\section*{Yield of lithographic hot spots that share one focus error}

\subsection*{Premises and conventions}

I want the probability that a chip survives when all its hot spots see the same focus error. A hot spot here is a place in the layout where a printed line can become too narrow. I use the following premises.

\begin{enumerate}
\item A chip has $n\ge 1$ hot spots, with $n$ a fixed integer. The chip works if and only if every hot spot works. Other causes of loss are left out, so ``yield'' means the probability that all $n$ hot spots work.
\item One focus error $z$ applies to the whole chip. It is a random variable over the population of chips.
\item At given $z$ the hot spots fail independently, each with the same conditional probability $p(z)$, where $0\le p(z)\le 1$.
\end{enumerate}

I write $E[\cdot]$ for the average over the population, $q(z)=1-p(z)$ for the conditional survival probability of one hot spot, and
\begin{equation}
P=E[p(z)],\qquad m=E[q(z)]=1-P .
\label{eq:means}
\end{equation}
Thus $P$ is the failure probability of one hot spot when its focus is not known. The indicator $F_i$ equals 1 if hot spot $i$ fails and 0 if it works. The yield is $Y_n$.

\subsection*{Step 1: condition on focus, then average}

The product $\prod_i(1-F_i)$ equals 1 if all hot spots work and 0 otherwise, so its mean is the yield. I first take the mean at fixed $z$. Premise 3 lets me factor it:
\begin{equation}
E\Big[\prod_{i=1}^{n}(1-F_i)\,\Big|\,z\Big]
=\prod_{i=1}^{n}E[1-F_i\,|\,z]=q(z)^n .
\end{equation}
The law of total expectation then gives
\begin{equation}
Y_n=E\big[(1-p(z))^n\big]=E[q(z)^n].
\label{eq:yield}
\end{equation}
The power stands inside the average because all $n$ factors carry the same $z$. If each hot spot had its own independent draw of focus, each factor would be averaged separately, and the yield would be $m^n=(1-P)^n$. My next task is to compare the two expressions.

\subsection*{Step 2: lower bound}

I need the inequality between a power and its tangent line. Let $x$ and $m$ lie in $[0,1]$, and read a zeroth power as 1. The factorization
\begin{equation}
x^n-m^n=(x-m)\sum_{k=0}^{n-1}x^k m^{n-1-k}
\end{equation}
gives, after I subtract $n\,m^{n-1}(x-m)$ and distribute it over the $n$ terms of the sum,
\begin{equation}
x^n-m^n-n\,m^{n-1}(x-m)
=\sum_{k=0}^{n-1}m^{n-1-k}(x-m)(x^k-m^k).
\label{eq:tangent}
\end{equation}
On nonnegative numbers $x^k$ does not decrease with $x$, so $x-m$ and $x^k-m^k$ never have opposite signs. Every term on the right is therefore nonnegative.

Now I put $x=q(z)$ and $m=E[q(z)]$ and average. The linear term drops out because $E[q(z)-m]=0$. What remains is
\begin{equation}
Y_n=E\big[(1-p(z))^n\big]\ \ge\ \big(1-E[p(z)]\big)^n .
\label{eq:lower}
\end{equation}
This is Jensen's inequality for the convex function $x^n$, here proved directly.

For $n=1$ the two sides are equal. For $n\ge 2$ I look at the term $k=n-1$ in \eqref{eq:tangent}, which is $(x-m)(x^{n-1}-m^{n-1})$. It is strictly positive whenever $x\ne m$. Equality in \eqref{eq:lower} therefore requires $q(z)=m$ with probability one, which means that the failure probability does not vary with the focus errors that occur.

\subsection*{Step 3: upper bound and correlation}

Since $0\le q\le 1$, I have $q^n\le q$. Averaging and combining with \eqref{eq:lower} gives
\begin{equation}
(1-P)^n\ \le\ Y_n\ \le\ 1-P .
\label{eq:bounds}
\end{equation}
For $n\ge2$ the upper bound is reached if and only if $q-q^n=q(1-q^{n-1})$ vanishes with probability one. That requires $q(z)$ to be either 0 or 1: focus alone must decide the fate of a hot spot.

The covariance of two failures shows what lies between these bounds. For $i\ne j$, conditional independence gives $E[F_iF_j]=E[p(z)^2]$, while $E[F_i]=E[F_j]=P$. Hence
\begin{equation}
\mathrm{Cov}(F_i,F_j)=E[p^2]-P^2=\mathrm{Var}\,p(z).
\label{eq:cov}
\end{equation}
For two hot spots the excess over the product is this same quantity, because
\begin{equation}
Y_2-(1-P)^2=E[q^2]-m^2=\mathrm{Var}\,q(z)=\mathrm{Var}\,p(z).
\label{eq:two}
\end{equation}
Each $F_i$ is a 0--1 variable with variance $P(1-P)$. For $0<P<1$ the correlation coefficient of two failures is therefore
\begin{equation}
\rho=\frac{\mathrm{Var}\,p(z)}{P(1-P)} .
\label{eq:rho}
\end{equation}
It is 0 when $p$ is constant. When $p$ takes the values 0 and 1 alone, $p^2=p$, so $\mathrm{Var}\,p=P-P^2$ and $\rho=1$. These are the two cases in which \eqref{eq:bounds} is saturated for $n\ge2$.

\subsection*{Step 4: identical deterministic widths}

I now specify the failure law. All hot spots have the same printed width
\begin{equation}
w(z)=w_0-bz^2,\qquad b>0,
\label{eq:width}
\end{equation}
where $w_0$ is the width at best focus, $z=0$. A hot spot fails if $w(z)<w_c$, with critical width $w_c<w_0$. The focus error is normal with mean zero and standard deviation $S>0$. Because the mean is zero, $S$ is also the rms focus error.

The survival condition $w_0-bz^2\ge w_c$ is equivalent to
\begin{equation}
|z|\le a,\qquad a=\sqrt{\frac{w_0-w_c}{b}} .
\label{eq:a}
\end{equation}
So $q(z)=1$ for $|z|\le a$ and $q(z)=0$ for $|z|>a$. At given $z$ the outcomes are constants, and constants are independent, so premise 3 holds. Since $q^n=q$ for the values 0 and 1, equation \eqref{eq:yield} reduces to the probability of the focus window:
\begin{equation}
Y_n=\Pr(|z|\le a)
=\frac{2}{S\sqrt{2\pi}}\int_0^a e^{-z^2/(2S^2)}\,dz .
\end{equation}
The factor 2 comes from the symmetry of the normal density. I substitute $t=z/(\sqrt2\,S)$, so that $dz=\sqrt2\,S\,dt$:
\begin{equation}
Y_n=\frac{2}{\sqrt\pi}\int_0^{a/(\sqrt2 S)}e^{-t^2}\,dt
=\mathrm{erf}\!\left(\frac{a}{\sqrt2\,S}\right).
\end{equation}
Inserting \eqref{eq:a} gives the result
\begin{equation}
Y_n=\mathrm{erf}\!\left(\sqrt{\frac{w_0-w_c}{2bS^2}}\right)
\qquad\text{for every } n\ge 1 .
\label{eq:main}
\end{equation}
The number of hot spots has dropped out because they all survive or all fail together.

Two consequences follow. First, let the widths remain deterministic but differ, so that hot spot $i$ has its own half-window $a_i$. The chip then works if and only if $|z|\le a_i$ for all $i$, and its yield is $\mathrm{erf}(\min_i a_i/(\sqrt2S))$. The hot spot with the narrowest focus window sets the yield.

Second, with $\kappa=a/S$ the yield is $\mathrm{erf}(\kappa/\sqrt2)$. At fixed $a$, $d\kappa/d\ln S=-\kappa$, and so
\begin{equation}
\frac{dY_n}{d\ln S}=-\sqrt{\frac{2}{\pi}}\;\kappa\,e^{-\kappa^2/2}.
\label{eq:sens}
\end{equation}
This is the yield lost per unit relative increase of the focus spread, and it too is free of $n$.

\subsection*{Step 5: add local width scatter}

To see how $n$ comes back, I give each hot spot its own width fluctuation:
\begin{equation}
w_i=w_0-bz^2+s\,\eta_i,\qquad s>0 .
\end{equation}
The $\eta_i$ are standard normal variables, independent of each other and of $z$. I write $\varphi$ for the standard normal density and $\Phi(x)=\frac12[1+\mathrm{erf}(x/\sqrt2)]$ for its cumulative distribution. Survival means $\eta_i\ge-(w_0-w_c-bz^2)/s$, and by symmetry of the normal density
\begin{equation}
q(z)=\Phi\!\left(\frac{w_0-w_c-bz^2}{s}\right).
\label{eq:qs}
\end{equation}
At given $z$ the remaining randomness lies in the independent $\eta_i$, so premise 3 holds again. With $z=Su$, equation \eqref{eq:yield} becomes
\begin{equation}
Y_n=\int_{-\infty}^{\infty}\varphi(u)\,
\Phi\!\left(\frac{w_0-w_c-bS^2u^2}{s}\right)^{\!n}du .
\label{eq:ys}
\end{equation}

I can check this by averaging in the other order. The chip works if and only if its narrowest hot spot works. Let $\eta_{\min}$ be the smallest of the $\eta_i$. At given $\eta_{\min}$ the chip behaves as in Step 4, with $w_0$ replaced by $w_0+s\,\eta_{\min}$. Since $\Pr(\eta_{\min}\ge y)=\Phi(-y)^n$, the density of $\eta_{\min}$ is minus the derivative of this expression, $n\,\varphi(y)\,\Phi(-y)^{n-1}$. Therefore
\begin{equation}
Y_n=\int_{-\infty}^{\infty}n\,\varphi(y)\,\Phi(-y)^{n-1}\,
\mathrm{erf}\!\left(\sqrt{\frac{(w_0-w_c+s\,y)_+}{2bS^2}}\right)dy ,
\label{eq:min}
\end{equation}
where $(x)_+$ is $x$ for $x>0$ and 0 otherwise. The positive part expresses that a chip whose narrowest line is below $w_c$ even at best focus has no focus window.

Equation \eqref{eq:min} gives the deterministic limit at once. As $s\to0$ at fixed $n$, the error function tends to that in \eqref{eq:main} for each $y$. It is bounded by 1 and multiplies a normalized density, so dominated convergence carries the limit through the integral.

The limit $n\to\infty$ at fixed $s>0$ is different. In \eqref{eq:ys} the function $\Phi$ is strictly below 1 at every $u$, so its $n$th power tends to zero. Dominated convergence then gives $Y_n\to0$. The two limits do not commute:
\begin{equation}
\lim_{n\to\infty}\lim_{s\to0}Y_n
=\mathrm{erf}\!\left(\sqrt{\frac{w_0-w_c}{2bS^2}}\right)>0,
\qquad
\lim_{s\to0}\lim_{n\to\infty}Y_n=0 .
\end{equation}
Independence of $n$ in \eqref{eq:main} thus rests on the premise $s=0$.

\subsection*{Numerical illustration: EUV lines}

I take model EUV lines with $w_0=16$~nm at best focus and an rms focus error $S=15$~nm. I assume a critical width $w_c=13$~nm, a curvature $b=0.003$~nm$^{-1}$ and $n=100$ hot spots per chip. The results belong to this model.

First I set the local scatter to zero. Equation \eqref{eq:a} gives the half-window
\begin{equation}
a=\sqrt{\frac{(16-13)\ \mathrm{nm}}{0.003\ \mathrm{nm}^{-1}}}
=31.6\ \mathrm{nm},
\qquad \kappa=\frac{a}{S}=2.11 .
\end{equation}
The yield from \eqref{eq:main} is
\begin{equation}
Y_n=\mathrm{erf}\!\left(\frac{2.11}{\sqrt2}\right)=0.9650,
\end{equation}
for one hot spot as for 100. If I had multiplied the survival probabilities as though each hot spot had its own focus error, I would have found $(1-P)^n=0.0283$. The magnitude of the sensitivity \eqref{eq:sens} is 0.182, so to first order a relative increase of $S$ by one hundredth lowers the yield by 0.0018.

Next I assume a local scatter $s=0.3$~nm and evaluate \eqref{eq:ys}. I include an assumed smaller count of 10 hot spots for comparison. The product in the last column uses the one-hot-spot yield of the same scattered model.

\begin{center}
\begin{tabular}{rccc}
$n$ & $Y_n$, $s=0$ & $Y_n$, with scatter & $(1-P)^n$, with scatter\\
\hline
1 & 0.9650 & 0.9637 & 0.9637\\
10 & 0.9650 & 0.9468 & 0.6910\\
100 & 0.9650 & 0.9315 & 0.02482
\end{tabular}
\end{center}

From \eqref{eq:rho} the correlation coefficient of two failures in the scattered model is $\rho=0.848$. For 100 hot spots the yield with shared focus is 37.5 times the product $(1-P)^n$, and it lies between the two bounds of \eqref{eq:bounds}.

The number of hot spots $n$ is varied in the plot of the yield, with $w_0=16$~nm, $w_c=13$~nm, $b=0.003$~nm$^{-1}$ and $S=15$~nm held fixed. With shared focus the yield is constant for $s=0$ and falls only slowly for $s=0.3$~nm, whereas the product $(1-P)^n$ for the same scatter drops almost to zero.

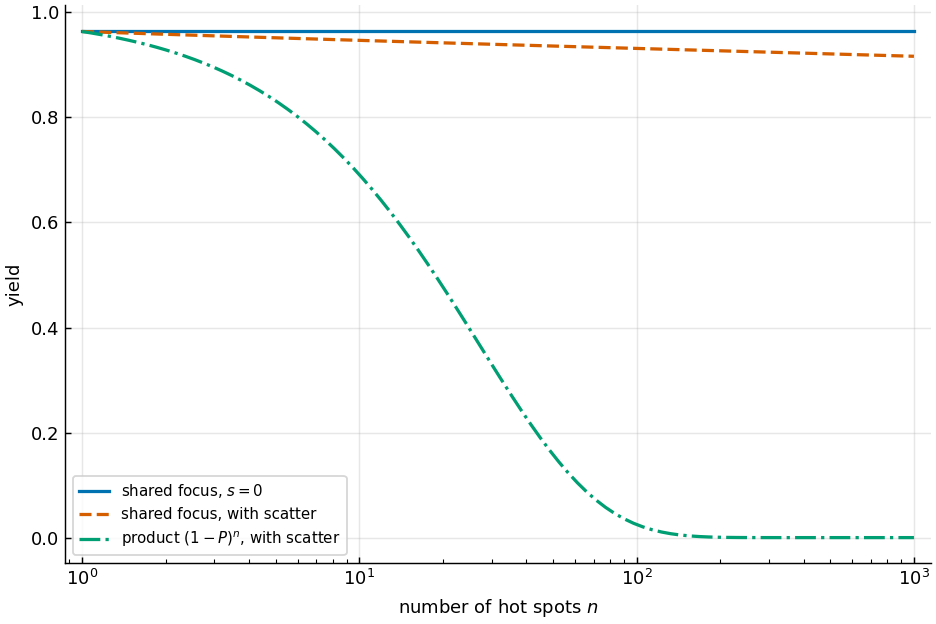

